# Why does a dc bias erase the phase contrast between opposite ferroelectric domains?

**Question.** Take a BiFeO₃ film with two antiparallel domains. Per volt on the tip, the surface of one domain moves by $+d$ and that of the other by $-d$. I image them by piezoresponse force microscopy with a cantilever of 2 N/m, driven far below contact resonance, and I add a dc bias $V_{dc}$ to the ac drive. I was given this criterion for losing the phase contrast of $\pi$ between the domains:

$$|V_{dc}-V_s|>\frac{k\,|d|}{|C'|}.$$

Here $V_s$ is the surface potential offset, $C'$ the capacitance gradient and $k$ an "effective stiffness". Where does this come from, and is $k$ the spring constant of my cantilever? I would like to see it derived in two ways that don't lean on each other.

---

**Answer.** The criterion holds, but $k$ is not the spring constant $k_c$. It is the stiffness that converts the electrostatic force into an apparent displacement in the detector. For a tip held by the surface, a uniform electrostatic load along the beam and optical detection of the slope at the tip, $k=24\,k_c$. Both derivations below give this factor and then the criterion.

## Setup and sign conventions

- The coordinate $x$ runs along the beam from the clamp ($x=0$) to the tip ($x=L$). The deflection $w(x)$ is positive upwards, away from the film. It is counted from the shape the beam has without electrostatic load and without piezoelectric displacement.
- The beam has bending stiffness $B$ (Young's modulus times second moment of area). Its spring constant for a force on a free end is $k_c=3B/L^3$.
- The voltage $V$ is applied to the conducting probe and the back electrode is grounded. The voltage that acts across the gap between beam and film is $U=V-V_s$.
- $C$ is the capacitance between beam and sample. $C'$ is its derivative with respect to a uniform raising of the beam, so $C'<0$.
- The domain is labelled by $\sigma=\pm1$. Its surface, and with it the tip, moves by $u=\sigma d\,V$, with $d\neq0$.
- The detector measures the slope $\theta=w'(L)$ and reports the apparent displacement $R=\tfrac{2}{3}L\theta$. Both derivations confirm that this calibration gives $R=u$ when there is no electrostatic load.
- The drive is slow enough for the beam to pass through its static shapes, and the surface follows the voltage without lag.

## Derivation 1: force balance and harmonics

**The beam.** Two conductors at a fixed voltage difference $U$ exert the force $F=\tfrac12C'U^2$ along the coordinate that $C'$ refers to. Here $F$ is negative, which means attraction. Spread uniformly over the beam, it gives the load per length $q=F/L$. Balance of forces and moments on each beam element reads

$$B\,w''''=q .$$

The clamp requires $w(0)=w'(0)=0$, which leaves

$$w=\frac{q x^4}{24B}+a x^3+b x^2 .$$

The tip is held at the height of the surface, $w(L)=u$. The contact acts as a hinge and transmits no moment, $w''(L)=0$. These two conditions are

$$\frac{qL^4}{24B}+aL^3+bL^2=u,\qquad \frac{qL^2}{2B}+6aL+2b=0 .$$

The second gives $b=-qL^2/(4B)-3aL$. Inserted in the first, it yields

$$a=-\frac{u}{2L^3}-\frac{5qL}{48B},\qquad b=\frac{3u}{2L^2}+\frac{qL^2}{16B}.$$

The slope at the tip follows:

$$\theta=\frac{qL^3}{6B}+3aL^2+2bL=\frac{3u}{2L}-\frac{qL^3}{48B}.$$

The detector therefore reports

$$R=\frac23L\theta=u-\frac{qL^4}{72B}=u-\frac{F}{24k_c},$$

where the last step uses $B=k_cL^3/3$ and $F=qL$. With $q=0$ this is $R=u$, as the calibration requires. The effective stiffness is

$$k=24\,k_c .$$

The minus sign has a simple meaning. The attraction pulls the beam down between clamp and tip, so the beam rises more steeply towards the tip, and the detector takes this for an upward displacement.

**The first harmonic.** Let $V=V_{dc}+v\cos\omega t$ with $v>0$. The square of the gap voltage is

$$U^2=(V_{dc}-V_s)^2+2(V_{dc}-V_s)\,v\cos\omega t+\frac{v^2}{2}+\frac{v^2}{2}\cos2\omega t .$$

The lock-in amplifier selects the part of $R$ at $\omega$. In $R=\sigma dV-C'U^2/(2k)$ the coefficient of $\cos\omega t$ is

$$S_\sigma=v\left[\sigma d-\frac{C'(V_{dc}-V_s)}{k}\right].$$

There is no $\sin\omega t$ part. The phase is therefore $0$ if $S_\sigma>0$ and $\pi$ if $S_\sigma<0$.

**The comparison.** The two domains have the same phase if and only if $S_+$ and $S_-$ have the same sign, that is, if their product is positive:

$$S_+S_-=v^2\left[\frac{C'^2(V_{dc}-V_s)^2}{k^2}-d^2\right]>0 .$$

Taking the root gives

$$\boxed{\,|V_{dc}-V_s|>\frac{k|d|}{|C'|}\,}$$

With the opposite inequality the product is negative and the phases differ by $\pi$. At equality one of the two amplitudes is zero, and that domain has no defined phase.

## Derivation 2: energy minimum and two parabolas

This route solves no differential equation for the beam and expands no cosine. It finds the static reading from an energy minimum, then reads the phase from the shape of the curve $R(V)$.

**The energy.** At fixed gap voltage, the energy of the field together with the voltage source is $-\tfrac12CU^2$. To first order in the deflection, $C=C_0+(C'/L)\int_0^L w\,dx$. Apart from a constant, the total energy is

$$\Pi[w]=\int_0^L\left(\frac B2\,w''^2-q\,w\right)dx,\qquad q=\frac{C'U^2}{2L}.$$

The beam takes the shape that minimises $\Pi$ with $w(0)=w'(0)=0$ and $w(L)=u$. The tip slope $\theta$ is free.

**Separating the tip slope.** Write every admissible shape as $w=H+\eta$. Here $H$ is the cubic with the same end values and end slopes as $w$,

$$H=u\left(\frac{3x^2}{L^2}-\frac{2x^3}{L^3}\right)+\theta\left(\frac{x^3}{L^2}-\frac{x^2}{L}\right),$$

and $\eta$ has zero value and zero slope at both ends. Two integrations by parts give

$$\int_0^L H''\eta''\,dx=\big[H''\eta'-H'''\eta\big]_0^L+\int_0^L H''''\eta\,dx=0,$$

because the boundary terms vanish and the fourth derivative of a cubic is zero. Hence $\Pi[w]=\Pi[H]+\Pi[\eta]$, and $\theta$ occurs in the first term alone. Integrating the cubic gives

$$\Pi[H]=\frac{B}{L^3}\left(6u^2-6uL\theta+2L^2\theta^2\right)-qL\left(\frac u2-\frac{L\theta}{12}\right).$$

The coefficient of $\theta^2$ is positive, so the stationary point is a minimum:

$$\frac{\partial\Pi[H]}{\partial\theta}=\frac{B}{L^3}\left(-6uL+4L^2\theta\right)+\frac{qL^2}{12}=0
\quad\Rightarrow\quad \theta=\frac{3u}{2L}-\frac{qL^3}{48B}.$$

Multiplying by $\tfrac23L$, and using $B=k_cL^3/3$ and the expression for $q$, we obtain

$$R_\sigma(V)=\sigma d\,V+\frac{\kappa}{2}(V-V_s)^2,\qquad \kappa=\frac{|C'|}{24k_c}=\frac{|C'|}{k}.$$

**The two parabolas.** Completing the square gives

$$R_\sigma(V)=\frac\kappa2\,(V-M_\sigma)^2+\text{const},\qquad M_\sigma=V_s-\frac{\sigma d}{\kappa}.$$

The two domains thus have parabolas of the same curvature. Their minima lie on opposite sides of $V_s$, each at the distance $|d|/\kappa$.

**Phase from the side of the minimum.** Let the drive be $V=V_{dc}+e(t)$, with period $T$ and $e(t+T/2)=-e(t)$. Split the reading into a part that repeats after half a period and a part that changes sign. The part that repeats contains even multiples of the frequency $1/T$ alone, so it contributes nothing at $1/T$. The part that changes sign is

$$\frac{R_\sigma(V_{dc}+e)-R_\sigma(V_{dc}-e)}{2}=\kappa\,(V_{dc}-M_\sigma)\,e(t).$$

It is a copy of the drive, multiplied by the slope of the parabola at $V_{dc}$. To the right of the minimum the reading is in phase with the drive, and to the left it is in antiphase.

The two domains differ in phase if and only if $V_{dc}$ lies to the right of one minimum and to the left of the other, which means between them. The contrast is lost when $V_{dc}$ lies outside this interval:

$$|V_{dc}-V_s|>\frac{|d|}{\kappa}=\frac{k|d|}{|C'|}.$$

This is the boxed condition again.

## What each route assumes

**Both routes** use the following premises:

1. The responses of the two domains are equal in magnitude and opposite in sign, and $d$ does not depend on the bias. In particular, the bias switches neither domain.
2. Both domains have the same $V_s$ and the same $C'$.
3. The beam is uniform, linear and quasi-static.
4. The electrostatic load is uniform along the beam and is evaluated at the undeflected beam.
5. The tip follows the surface rigidly and can tilt freely on it. A vertical electrostatic force on the tip itself is then taken up by the contact and does not enter $R$.

**Derivation 1** also assumes a sinusoidal drive. It takes the electrostatic force as its starting point and imposes the hinge condition $w''(L)=0$.

**Derivation 2** assumes that elastic and electrostatic forces derive from an energy. Instead of imposing zero moment at the tip, it assumes that tilting the tip on the surface costs no energy. It doesn't need a sinusoid: any drive that reverses sign after half a period will do, provided it has a component at $1/T$.

Two of the shared premises can be relaxed at once.

- *Another load distribution.* The steps after the beam calculation use the linear relation between $R$ and $F$ alone. If a different load pattern contributes $F/k$ to the reading, with either sign, the criterion keeps its form with that $k$. The factor 24 belongs to the uniform load.
- *Different surface potentials.* If the domains have offsets $V_{s+}$ and $V_{s-}$, the minima lie at $V_{s+}-d/\kappa$ and $V_{s-}+d/\kappa$. The contrast still survives between the minima. The interval is now centred on the mean offset, and its half-width is $|d/\kappa-(V_{s+}-V_{s-})/2|$.

## Numbers for a model film

The following numbers describe a model film under your 2 N/m cantilever. They are not measured properties of BiFeO₃. The assumed parameters are:

- a response $d$ of 20 pm/V and an offset $V_s$ of 0.3 V;
- a beam 225 µm long and 30 µm wide, at a height $g$ of 15 µm above the sample;
- a drive amplitude $v$ of 1 V.

Beam and sample are treated as a parallel-plate capacitor of area $A$ in vacuum, so

$$C'=-\frac{\varepsilon_0A}{g^2},$$

which is −2.66 × 10⁻¹⁰ F/m. The effective stiffness $24k_c$ is 48 N/m. The threshold $k|d|/|C'|$ is then 3.61 V, and the phase contrast exists for $V_{dc}$ between −3.31 V and 3.91 V.

Inserting $k_c$ in place of $24k_c$ would give a threshold of 0.151 V, too small by the factor 24.

The signed amplitudes $S_\sigma$ at three bias values show the criterion at work:

| $V_{dc}$ (V) | $S_+$ (pm) | $S_-$ (pm) | Phases |
|---|---|---|---|
| −5 | −9.33 | −49.3 | both $\pi$ |
| 1 | 23.9 | −16.1 | $0$ and $\pi$ |
| 6 | 51.5 | 11.5 | both $0$ |

**The domains remain visible in the amplitude.** Outside the window $S_+$ and $S_-$ have the same sign, so their magnitudes differ by $|S_+-S_-|=2|d|v$. In the model this is 40 pm, whatever the bias. Inside the window the signs are opposite, and the magnitudes differ by $|S_++S_-|=2v|C'(V_{dc}-V_s)|/k$. This vanishes at $V_{dc}=V_s$, where the phase alone separates the domains.

The signed amplitudes $S_+$ and $S_-$ are plotted against the bias $V_{dc}$ for the model film, with $k_c$ = 2 N/m, $v$ = 1 V and the other parameters as listed above. The two lines are parallel, and each crosses zero at one edge of the contrast window. Between the edges they lie on opposite sides of zero, so the phases differ by $\pi$; beyond either edge they lie on the same side, and only the difference in amplitude remains.

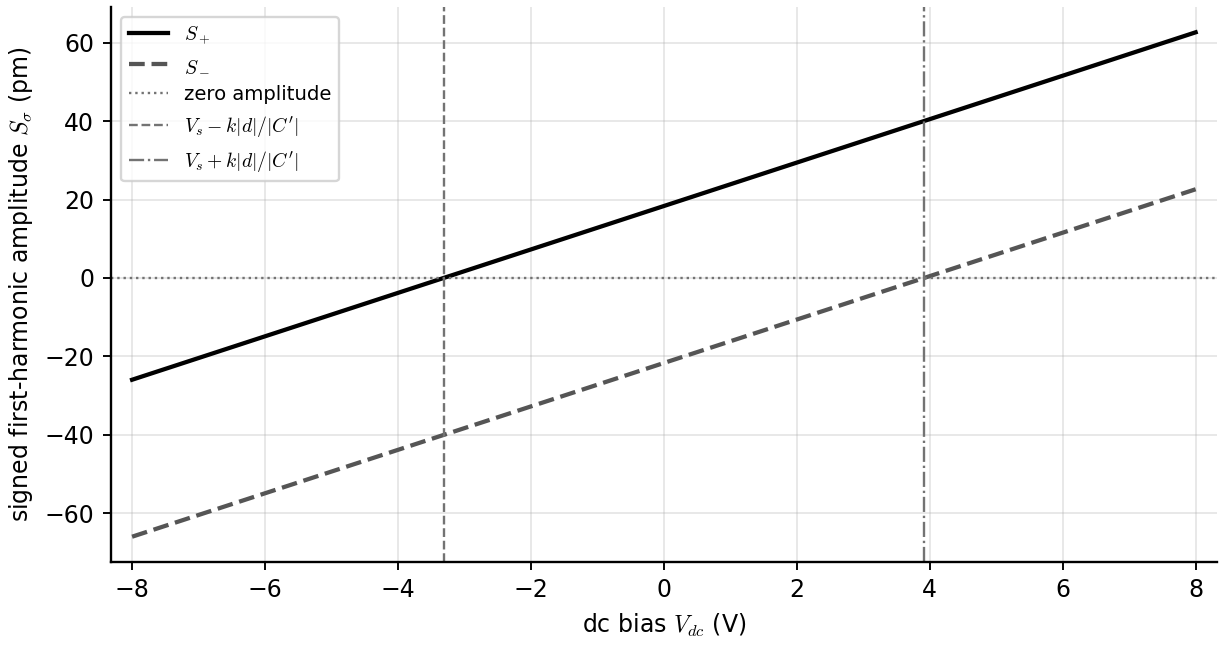

**What restores the phase contrast.** Solved for the spring constant, the condition for contrast is

$$k_c>\frac{|C'|\,|V_{dc}-V_s|}{24\,|d|}.$$

At a bias of 6 V the model requires a spring constant above 3.15 N/m, with the beam's length, width and height unchanged. Another remedy is to bring $V_{dc}$ closer to $V_s$. At $V_{dc}=V_s$ the electrostatic part of the first harmonic is zero, and the two signals are $+dv$ and $-dv$.